# Midpoint overvoltage of a GaN cascode and the capacitance that prevents avalanche

I take a normally-on GaN transistor in series with a low-voltage silicon MOSFET. The GaN source and the silicon drain meet at the midpoint M. The GaN gate is tied to the silicon source, which is my zero of potential. An added capacitor $C_x$ may connect M to the silicon source.

My conventions and premises are these:

- $V_M$ and $V_D$ are the potentials of the midpoint and of the GaN drain. The GaN threshold $V_{th}$ is negative and independent of the drain voltage.
- The silicon gate is held at its source potential and the silicon channel is off. Then $C_{oss,Si}$, the sum of the drain-source and gate-drain capacitances, lies between M and ground.
- $C_{oss,Si}$, $C_{gs,GaN}$ and $C_x$ are constants (linearised capacitances). I write $C_\Sigma=C_{oss,Si}+C_{gs,GaN}+C_x$.
- The GaN channel is an ideal switch: $V_D=V_M$ until cut-off, and no channel current afterwards.
- $V_D$ then rises monotonically to $V_{bus}$. Leakage and stray inductance are set to zero.
- Silicon avalanche is an ideal clamp. It carries no current below $V_{av}$ and holds $V_M=V_{av}$ once it conducts. I take $|V_{th}|<V_{av}<V_{bus}$.

## Problem 1. From cut-off to the midpoint voltage

**At what midpoint voltage does the GaN channel cut off, and how far does a charge $Q_{ds}$ through its drain-source capacitance then lift the midpoint?**

**Solution.** The GaN gate is at zero and its source is at $V_M$, so its gate-source voltage is $-V_M$. Cut-off requires $-V_M=V_{th}$, which gives

$$V_M=|V_{th}|.$$

From that moment both channels are off. The current $i_{ds}$ through the GaN drain-source capacitance enters M and can leave only through the three capacitances to ground. Below avalanche, Kirchhoff's current law reads

$$i_{ds}=\left(C_{oss,Si}+C_{gs,GaN}+C_x\right)\frac{dV_M}{dt}.$$

I integrate from cut-off to the end of the drain swing, with $Q_{ds}=\int i_{ds}\,dt$:

$$\boxed{V_M=|V_{th}|+\frac{Q_{ds}}{C_{oss,Si}+C_{gs,GaN}+C_x}}$$

The GaN gate-drain capacitance connects the drain directly to ground. Its charge bypasses M and does not belong in $Q_{ds}$.

## Problem 2. The charge depends on the answer

**For a constant GaN drain-source capacitance $C_{ds}$, what is $V_M$ in terms of the bus voltage, as long as avalanche does not conduct?**

**Solution.** The voltage across $C_{ds}$ is $V_D-V_M$. It starts at zero and ends at $V_{bus}-V_M$, so

$$Q_{ds}=C_{ds}(V_{bus}-V_M).$$

I insert this into the result of Problem 1:

$$C_\Sigma(V_M-|V_{th}|)=C_{ds}(V_{bus}-V_M).$$

Collecting the terms in $V_M$ gives

$$V_M=\frac{C_\Sigma|V_{th}|+C_{ds}V_{bus}}{C_\Sigma+C_{ds}}.$$

The overvoltage above the cut-off level is therefore

$$V_M-|V_{th}|=\frac{C_{ds}}{C_\Sigma+C_{ds}}\left(V_{bus}-|V_{th}|\right).$$

This is a capacitive divider acting on the drain swing that remains after cut-off. Two derivatives will help me with the design:

$$\frac{\partial V_M}{\partial C_\Sigma}=-\frac{C_{ds}(V_{bus}-|V_{th}|)}{(C_\Sigma+C_{ds})^2},\qquad \frac{\partial V_M}{\partial |V_{th}|}=\frac{C_\Sigma}{C_\Sigma+C_{ds}}.$$

The first is negative, so added capacitance lowers the midpoint. The second is positive, so a more negative threshold raises it.

## Problem 3. The avalanche-free condition

**Which $C_x$ keeps $V_M\le V_{av}$, and at which voltage must $Q_{ds}$ be evaluated? Allow a voltage-dependent GaN drain-source capacitance.**

**Solution.** Let $q(v)=\int_0^v C_{ds}(u)\,du$ with $C_{ds}(u)>0$. Without avalanche the final midpoint voltage is the root of

$$F(V)=C_\Sigma(V-|V_{th}|)-q(V_{bus}-V).$$

Its derivative is $F'(V)=C_\Sigma+C_{ds}(V_{bus}-V)>0$. Also $F(|V_{th}|)<0$ and $F(V_{bus})>0$, so there is one root between these voltages. Because $F$ increases, the root lies at or below $V_{av}$ precisely when $F(V_{av})\ge 0$. Dividing by the positive $V_{av}-|V_{th}|$ gives

$$\boxed{C_x\ge C_{x,min}=\frac{Q_{ds}}{V_{av}-|V_{th}|}-C_{oss,Si}-C_{gs,GaN},\qquad Q_{ds}=q(V_{bus}-V_{av})}$$

If the right-hand side is negative or zero, no added capacitor is needed. For constant $C_{ds}$ the charge is $Q_{ds}=C_{ds}(V_{bus}-V_{av})$.

The voltage at which I take the charge matters in two ways:

- Since $q$ increases, $q(V_{bus})>q(V_{bus}-V_{av})$. Using the charge at the full bus voltage gives a sufficient, larger capacitance.
- Suppose I compute the charge for $C_x=0$, ignore the clamp and find $V_M>V_{av}$. That charge is $q(V_{bus}-V_M)<q(V_{bus}-V_{av})$, and the capacitor sized from it is too small.

## Problem 4. The cost of too little capacitance

**If $0\le C_x<C_{x,min}$, how much charge and energy go into silicon avalanche at each turn-off, for constant $C_{ds}$?**

**Solution.** Avalanche starts when M reaches $V_{av}$. Let the drain then be at $V_D^*$. Charge balance since cut-off gives

$$C_{ds}(V_D^*-V_{av})=C_\Sigma(V_{av}-|V_{th}|),$$

$$V_D^*=V_{av}+\frac{C_\Sigma}{C_{ds}}(V_{av}-|V_{th}|).$$

For the rest of the swing M stays at $V_{av}$. The capacitances from M to ground take no further charge, so all the current through $C_{ds}$ goes into avalanche:

$$Q_{av}=C_{ds}(V_{bus}-V_D^*)=C_{ds}(V_{bus}-V_{av})-C_\Sigma(V_{av}-|V_{th}|).$$

With $C_{x,min}$ from Problem 3 this becomes

$$Q_{av}=(V_{av}-|V_{th}|)(C_{x,min}-C_x).$$

The charge falls through the constant voltage $V_{av}$, so the energy per turn-off is

$$E_{av}=V_{av}Q_{av}.$$

It falls linearly with $C_x$ and vanishes at $C_x=C_{x,min}$.

## Problem 5. A 400 V turn-off with a 30 V silicon MOSFET

**Does the model cascode below avalanche without an added capacitor? What $C_x$ prevents it, and does that choice survive a shift of the GaN threshold?**

I assume that the MOSFET avalanches at its nominal 30 V. The other device parameters are also assumed, so the results belong to this model.

| Quantity | Value |
|---|---|
| Bus voltage $V_{bus}$ (given) | 400 V |
| Avalanche voltage $V_{av}$ (assumed) | 30 V |
| GaN threshold magnitude (assumed) | 20 V |
| GaN $C_{ds}$, constant (assumed) | 60 pF |
| $C_{oss,Si}$ (assumed) | 600 pF |
| $C_{gs,GaN}$ (assumed) | 300 pF |
| Switching frequency (assumed) | 100 kHz |

**Solution.**

**Without $C_x$.** The capacitance from M to ground is 900 pF. Problem 2 gives an unclamped midpoint voltage of 43.8 V. This exceeds $V_{av}$, so the silicon device avalanches and the actual midpoint is clamped at 30 V.

Avalanche begins when the drain reaches 180 V. From there to the bus voltage it takes 13.2 nC, which dissipates 396 nJ per turn-off. At the assumed switching frequency the mean avalanche power is 39.6 mW.

**Minimum capacitor.** At the avalanche limit the GaN drain-source voltage is $V_{bus}-V_{av}$, or 370 V. The charge is

$Q_{ds}=$ 22.2 nC.

The available midpoint rise is $V_{av}-|V_{th}|$, or 10 V. The condition of Problem 3 then requires

$C_x\ge$ 1.32 nF.

At equality the midpoint ends exactly at $V_{av}$, with no voltage margin.

**A choice with margin.** I now use the charge at the full bus voltage, $C_{ds}V_{bus}$, which is 24 nC. The same formula gives $C_x=$ 1.50 nF. With this capacitor Problem 2 gives $V_M=$ 29.3 V, which leaves a margin of 0.73 V.

**Threshold shift.** I keep that capacitor and assume a threshold magnitude of 22 V instead. The unclamped midpoint voltage becomes 31.2 V, above $V_{av}$, so avalanche returns. The new minimum is $C_x=$ 1.88 nF.

The shift raises the voltage from which M starts and so shrinks the available rise $V_{av}-|V_{th}|$, the denominator in the condition. I therefore size $C_x$ with the largest threshold magnitude that the design must accept.

$C_x$ is varied in the plot of the unclamped midpoint voltage for threshold magnitudes of 20 V and 22 V, with the bus voltage fixed at 400 V, $C_{ds}$ at 60 pF and $C_{oss,Si}+C_{gs,GaN}$ at 900 pF. Each curve falls with $C_x$ and meets $V_{av}$ at its minimum capacitance, 1.32 nF for the smaller threshold magnitude and 1.88 nF for the larger. The capacitor chosen with margin lies between these two crossings, so it prevents avalanche only for the smaller threshold magnitude.

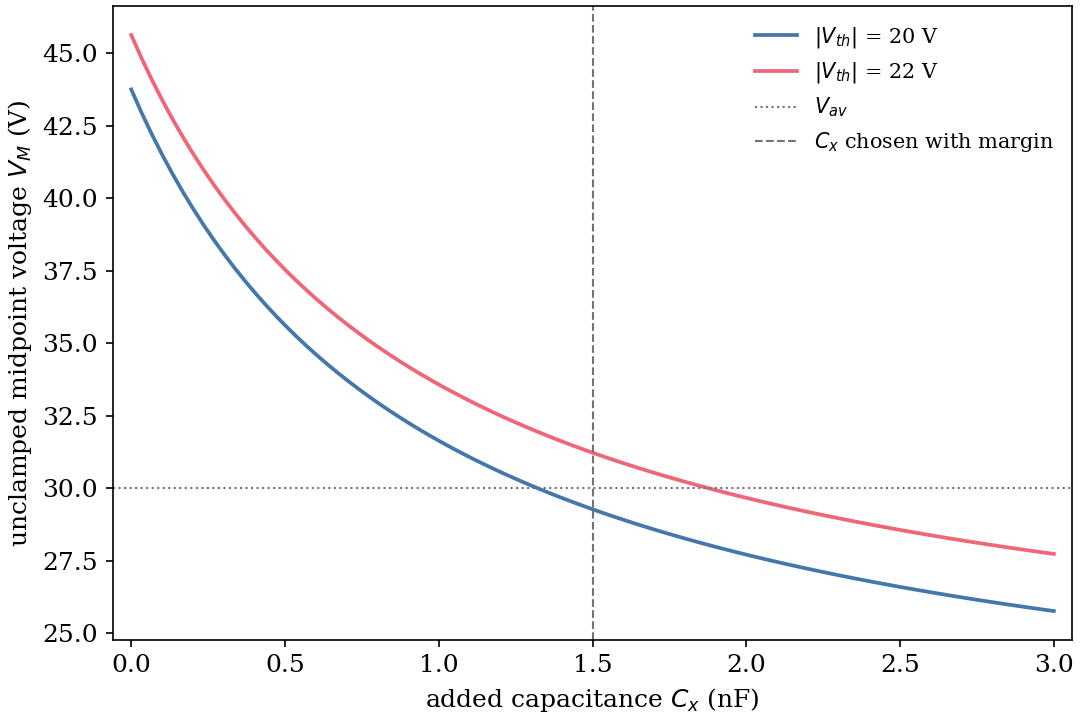

